# How much does reading speed up forgetting?

A nonpolar oxide film stores trapped charge under a microscope tip. The charge sets a surface potential $V_s$, the tip voltage at which the field in the gap vanishes. The model behind these curves uses a chosen, strongly nonlinear charging law and assumes that $V_s$ is uniform around the contact. Each 10 ms write pulse is followed by a 10 ms read at zero dc bias with a 0.5 V ac amplitude. How much faster does charge leak away because of that ac voltage?

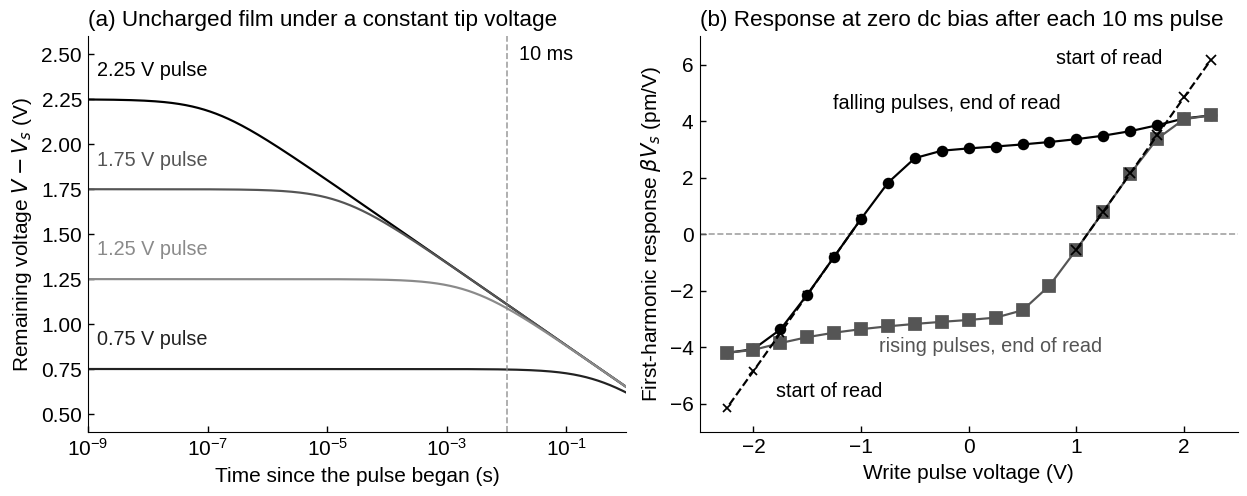

## From picometres to volts

In (a), the two strongest pulses have merged by the dashed line, with 1.11 V remaining. Beyond this merging, each extra volt of pulse adds one volt to $V_s$. The slope of the crosses in (b) is therefore the gain $\beta$. Between pulses of 1.25 and 2.25 V they climb from 0.8 to 6.2 pm/V, so $\beta\approx5.4$ pm/V per volt.

The largest pulse leaves $V_s\approx2.25-1.11=1.14$ V. Divide the end-of-read response at the same pulse by $\beta$, and you have what survives: $0.78\pm0.03$ V.

## From volts to a rate

At zero bias the stored charge drives its own leakage, with $V_s$ as the remaining voltage. Panel (a) thus also shows how fast it would decay without ac. Follow the merged line from 1.14 V down to 0.78 V: the trip takes nearly 0.3 s. The read did it in 10 ms, so the ac voltage speeds up the loss about **30 times**.

The line falls 0.23 V per decade, so $\pm0.03$ V becomes a factor $10^{0.03/0.23}\approx1.35$ in time. The range is roughly 20 to 40: a 4% error in voltage has grown to about 35% in rate.

The oscillation averages to zero, but its effect does not. Leakage grows almost exponentially with voltage, so the half-cycle that helps it adds far more than the opposing one removes.